# Effective optical height of a substrate defect that is smoothed through a multilayer mirror

**Conventions and premises for all problems.** A mirror for extreme-ultraviolet light is a periodic multilayer of total thickness $D$ on a substrate. Depth $z$ is measured downward from the nominal top surface, so the substrate lies at $z=D$. The upward coordinate is $\zeta=-z$, and a positive height $h$ points toward the incident light. The substrate carries one sinusoidal height mode

$$h_{\rm sub}(x)=h_s\cos qx,\qquad q=\frac{2\pi}{\Lambda},\qquad h_s>0,$$

where $\Lambda$ is the lateral period. Light of vacuum wavelength $\lambda$ arrives at normal incidence, $k=2\pi/\lambda$, and the time factor is $e^{-i\omega t}$. The model rests on these premises:

- Growth smooths the surface by a linear law, and a buried interface keeps the shape it had when it was covered.
- Each lateral position $x$ reflects as a column of its own.
- In the unperturbed mirror, the contributions from all depths add in phase. The depth $z$ contributes to the reflected amplitude with weight $e^{-z/L}/L$, where $L$ is the decay length of this amplitude weight.
- The defect displaces the reflecting planes but leaves the weight unchanged. The refractive index is set to one when the phase of a displaced plane is computed.

## Problem 1. Replication of the defect

Let $\tau$ be the thickness already deposited. The surface height $H(x,\tau)$, measured from its nominal plane, obeys

$$\frac{\partial H}{\partial \tau}=\nu\,\frac{\partial^2 H}{\partial x^2},\qquad H(x,0)=h_s\cos qx,$$

with a smoothing length $\nu>0$. Find the height $h(x,z)$ of the interface buried at depth $z$.

### Solution

Try $H(x,\tau)=A(\tau)\cos qx$. Two derivatives of the cosine give the factor $-q^2$, so the growth law becomes

$$\frac{dA}{d\tau}=-\nu q^2A,\qquad A(0)=h_s .$$

Its solution is $A(\tau)=h_s e^{-\nu q^2\tau}$. The interface at depth $z$ was the surface when the deposited thickness was $\tau=D-z$. Therefore

$$h(x,z)=h_s\,e^{-\nu q^2(D-z)}\cos qx .$$

At the substrate, $z=D$, the amplitude is $h_s$. At the top, $z=0$, it is

$$h_{\rm top}=h_s e^{-\nu q^2D}.$$

The product $\nu q^2$ is an inverse length: it is the rate at which the mode decays per unit of deposited thickness.

## Problem 2. From interface heights to one phase height

(a) Find the phase that a reflecting plane acquires when it is raised by $h$.

(b) Define the effective height by $\delta\varphi=-2k\,h_{\rm eff}$, where $\delta\varphi$ is the change in phase of the total reflected amplitude. Express the local effective height to first order in $kh$ as an integral over depth.

(c) Show that the phase has no correction of second order.

### Solution

(a) The incident wave is $e^{-ik\zeta}$. A plane at $\zeta=h$ with reflection coefficient $\rho$ receives the amplitude $e^{-ikh}$ and sends back

$$\rho\,e^{-ikh}e^{ik(\zeta-h)}=\rho\,e^{-2ikh}e^{ik\zeta}.$$

Raising the plane by $h$ thus changes the phase by $-2kh$.

(b) With the common unperturbed phase contained in a constant $\rho$, the column at $x$ reflects

$$r(x)=\rho\int_0^D\frac{e^{-z/L}}{L}\,e^{-2ikh(x,z)}\,dz .$$

Without the defect the integral is

$$\int_0^D\frac{e^{-z/L}}{L}\,dz=1-e^{-D/L},$$

so $r_0=\rho\,(1-e^{-D/L})$. Define the weighted mean over the depth of the mirror by

$$\langle f\rangle=\frac{1}{1-e^{-D/L}}\int_0^D\frac{e^{-z/L}}{L}\,f(z)\,dz .$$

Then $r/r_0=\langle e^{-2ikh}\rangle=1-2ik\langle h\rangle+O(k^2h^2)$. The phase of this ratio is $-2k\langle h\rangle$ to first order, and hence

$$h_{\rm eff}(x)=\langle h(x,z)\rangle .$$

The denominator $1-e^{-D/L}$ belongs to the result because a phase refers to the amplitude that the finite mirror reflects. A rigid shift of the whole stack confirms it: for $h(x,z)=h_0$ the mean gives $h_{\rm eff}=h_0$, in agreement with part (a).

(c) The next term in the expansion of $r/r_0$ is $-2k^2\langle h^2\rangle$, which is real. The imaginary part remains $-2k\langle h\rangle$ through second order, while the real part differs from one at second order. Their quotient, and with it the phase, changes first at third order in $kh$.

## Problem 3. The closed form

Evaluate the amplitude $h_{\rm eff}$ of the effective height for the mode of Problem 1. Treat the case $\nu q^2L=1$ separately, and check the case without smoothing.

### Solution

The factor $\cos qx$ does not depend on depth and leaves the integral. The remaining amplitude is

$$h_{\rm eff}=\frac{h_s\,e^{-\nu q^2D}}{1-e^{-D/L}}\;\frac1L\int_0^D e^{-(1/L-\nu q^2)z}\,dz .$$

For $\nu q^2L\neq1$,

$$\frac1L\int_0^D e^{-(1/L-\nu q^2)z}\,dz=\frac{1-e^{-D/L+\nu q^2D}}{1-\nu q^2L}.$$

Multiplication by $e^{-\nu q^2D}$ gives the result

$$\boxed{\,h_{\rm eff}=h_s\,\frac{e^{-\nu q^2D}-e^{-D/L}}{(1-\nu q^2L)\,(1-e^{-D/L})}\,}$$

For $\nu q^2L=1$ the integrand is constant and the integral, with its factor $1/L$, equals $D/L$. Then

$$h_{\rm eff}=h_s\,\frac{D}{L}\,\frac{e^{-D/L}}{1-e^{-D/L}}=h_s\,\frac{D/L}{e^{D/L}-1},$$

which is also the limit of the boxed formula.

Without smoothing, $\nu=0$, the numerator is $1-e^{-D/L}$ and cancels against the denominator. Every interface then repeats the substrate, and $h_{\rm eff}=h_s$.

## Problem 4. Which depths set the phase?

Use the abbreviations $g=\nu q^2L$ and $s=D/L$.

(a) Show that $h_{\rm top}\le h_{\rm eff}\le h_s$.

(b) Find the fraction $f$ of $h_{\rm eff}$ that comes from the lower half of the multilayer, $D/2<z<D$.

(c) Call smoothing strong when $g>1$. Rewrite $h_{\rm eff}$ for this regime and find its form for $(g-1)s\gg1$.

### Solution

(a) For $0\le z\le D$ the replication factor satisfies $e^{-\nu q^2D}\le e^{-\nu q^2(D-z)}\le1$. A mean with positive weights lies between the smallest and the largest value, which proves the statement.

(b) The contribution of depth $z$ is proportional to $e^{(g-1)z/L}$. With $p=e^{(g-1)s/2}$, the integral over the lower half is proportional to $p^2-p$ and the integral over the whole stack to $p^2-1$. For $g\ne1$ this gives

$$f=\frac{p^2-p}{p^2-1}=\frac{p}{p+1}=\frac{1}{1+e^{-(g-1)s/2}} .$$

For $g<1$ the upper half contributes more. For $g>1$ the lower half does: the mode shrinks upward faster than the optical weight shrinks downward. The boundary $g=1$ corresponds to the lateral period

$$\Lambda_c=2\pi\sqrt{\nu L},$$

and periods below $\Lambda_c$ are strongly smoothed.

(c) Change the signs of the numerator and of the factor $1-g$, then take $e^{-s}$ out of the numerator:

$$h_{\rm eff}=h_s\,\frac{1-e^{-(g-1)s}}{(g-1)\,(e^{s}-1)} .$$

For $(g-1)s\gg1$ the exponential in the numerator drops out, and

$$h_{\rm eff}\simeq h_{\rm deep}=\frac{h_s}{(\nu q^2L-1)\,(e^{D/L}-1)} .$$

The top-surface height falls as $e^{-\nu q^2D}$ when $q$ grows. In this limit the optical height falls as an inverse power: for $\nu q^2L\gg1$ it is proportional to $q^{-2}$. Division of the full expression by $h_{\rm top}=h_se^{-gs}$ gives

$$\frac{h_{\rm eff}}{h_{\rm top}}=\frac{e^{(g-1)s}-1}{(g-1)\,(1-e^{-s})} .$$

## Problem 5. Discrete bilayers

Let the mirror consist of $N$ bilayers of thickness $d$, with $D=Nd$. Represent each bilayer by its midplane at $z_j=(j+\tfrac12)d$, $j=0,\dots,N-1$, with weight proportional to $e^{-z_j/L}$. Find the ratio of the discrete effective height $h_{\rm eff}^{(N)}$ to the continuous result for $g\neq1$.

### Solution

The discrete mean is

$$h_{\rm eff}^{(N)}=h_s e^{-\nu q^2D}\,\frac{\sum_j e^{-(1-g)z_j/L}}{\sum_j e^{-z_j/L}} .$$

Both sums are geometric. For any $b\ne0$,

$$\sum_{j=0}^{N-1}e^{-b(j+1/2)d}=e^{-bd/2}\,\frac{1-e^{-bNd}}{1-e^{-bd}}=\frac{1-e^{-bD}}{2\sinh(bd/2)} .$$

Use $b=(1-g)/L$ above and $b=1/L$ below. The factors $1-e^{-bD}$ are those of the continuous result, where each integral has $b$ in place of $2\sinh(bd/2)$. With

$$X=\frac{d}{2L},\qquad Y=\frac{(1-g)d}{2L},$$

the ratio is

$$\frac{h_{\rm eff}^{(N)}}{h_{\rm eff}}=\frac{\sinh X/X}{\sinh Y/Y} .$$

It tends to one when $d\to0$ at fixed $D$. The number of bilayers cancels.

## Problem 6. A mode of 100 nm period with strong smoothing

A model mask blank is illuminated at $\lambda=$ 13.5 nm. Its substrate carries a mode with $\Lambda=$ 100 nm and $h_s=$ 0.2 nm. The assumed model parameters are the smoothing length $\nu=$ 10 nm, the decay length $L=$ 80 nm, the bilayer thickness $d=$ 7 nm and the number of bilayers $N=$ 40.

(a) Decide whether the smoothing is strong, and compute $h_{\rm eff}$, $h_{\rm top}$ and the phase at a crest.

(b) Check the first-order phase and the continuous treatment of depth.

(c) By how much must the multilayer be thickened to halve $h_{\rm eff}$, and by how much to halve $h_{\rm top}$?

### Solution

(a) The thickness is $D=Nd=$ 280 nm and the wave number is $q=$ 0.0628 nm$^{-1}$. The two dimensionless parameters are

$$g=\nu q^2L=3.16,\qquad s=\frac DL=3.50.$$

Since $g>1$, the smoothing is strong. Equivalently, the period lies below $\Lambda_c=$ 178 nm. The boxed formula and the formulas of Problems 1 and 4 give:

| Quantity | Value |
|---|---|
| Top-surface ratio $h_{\rm top}/h_s$ | 1.58 × 10⁻⁵ |
| Optical ratio $h_{\rm eff}/h_s$ | 0.0144 |
| Top-surface height $h_{\rm top}$ | 3.16 × 10⁻⁶ nm |
| Effective optical height $h_{\rm eff}$ | 0.00288 nm |
| Ratio $h_{\rm eff}/h_{\rm top}$ | 911 |
| Fraction $f$ from the lower half | 0.978 |

At a crest, $\cos qx=1$, the reflected phase changes by

$$\delta\varphi=-\frac{4\pi h_{\rm eff}}{\lambda}=−0.00268\ \text{rad}.$$

A phase computed from the top-surface height alone would be too small in magnitude by the factor $h_{\rm eff}/h_{\rm top}$ in the table. The light that reaches the lower bilayers meets interfaces that still carry the defect.

The plot below shows the optical ratio $h_{\rm eff}/h_s$ and the top-surface ratio $h_{\rm top}/h_s$ against the lateral period, with $\nu=$ 10 nm, $L=$ 80 nm and $D=$ 280 nm held fixed. At long periods the two ratios lie close together near one. Toward periods below $\Lambda_c$ they separate by orders of magnitude, because the top surface flattens much faster than the optical height falls.

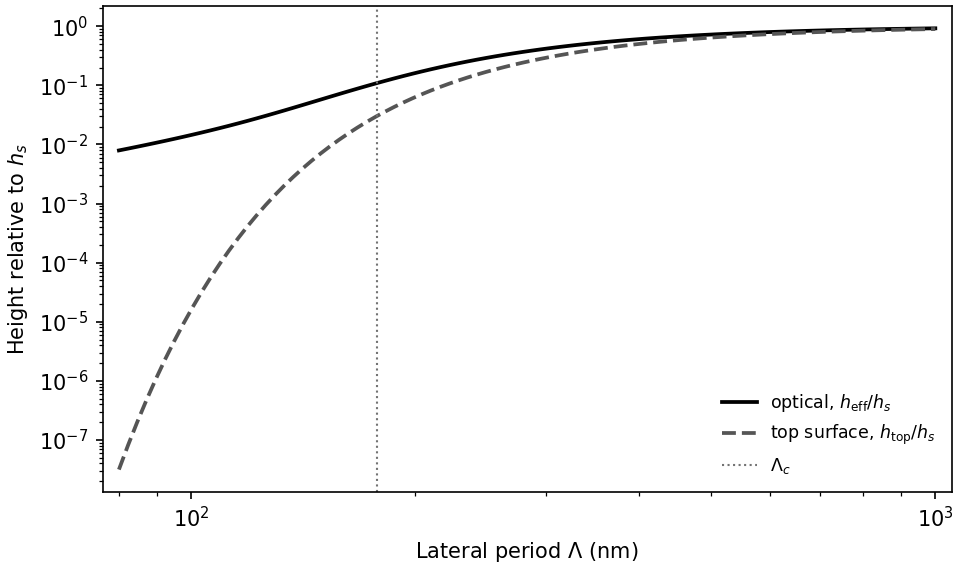

The deep-layer form of Problem 4 gives $h_{\rm deep}=$ 0.00289 nm. Its relative excess over $h_{\rm eff}$ follows from the dropped exponential, $e^{-(g-1)s}=$ 5.24 × 10⁻⁴.

(b) The full phase at the crest, without expansion in $kh$, is

$$\delta\varphi_{\rm full}=-\arctan\frac{\int_0^D e^{-z/L}\sin[2kh(0,z)]\,dz}{\int_0^D e^{-z/L}\cos[2kh(0,z)]\,dz}.$$

The arctangent gives the phase directly here because $0<2kh(0,z)\le2kh_s=$ 0.186 $<\pi/2$, so both integrals are positive. Numerical integration gives $\delta\varphi_{\rm full}=$ −0.00268 rad. Its relative difference from the first-order phase has the magnitude 0.0014.

For the discrete stack, Problem 5 gives $h_{\rm eff}^{(N)}/h_{\rm eff}=$ 0.99883. Within the model, both corrections are smaller than one percent.

(c) In the deep-layer form, halving $h_{\rm eff}$ at fixed $L$ requires the factor $e^{D/L}-1$ to double. For an added thickness $\Delta D$,

$$e^{(D+\Delta D)/L}-1=2\,(e^{D/L}-1)\quad\Longrightarrow\quad \Delta D=L\ln\!\left(2-e^{-D/L}\right)=54.2\ \text{nm}.$$

The top-surface height is halved when $e^{-\nu q^2\Delta D}=\tfrac12$, which requires

$$\Delta D_{\rm top}=\frac{\ln2}{\nu q^2}=17.6\ \text{nm}.$$

The optical height therefore responds more slowly to added bilayers than the surface height. For this strongly smoothed mode, $L$ controls the decrease of the phase with thickness, while $\nu q^2$ controls the flattening of the surface.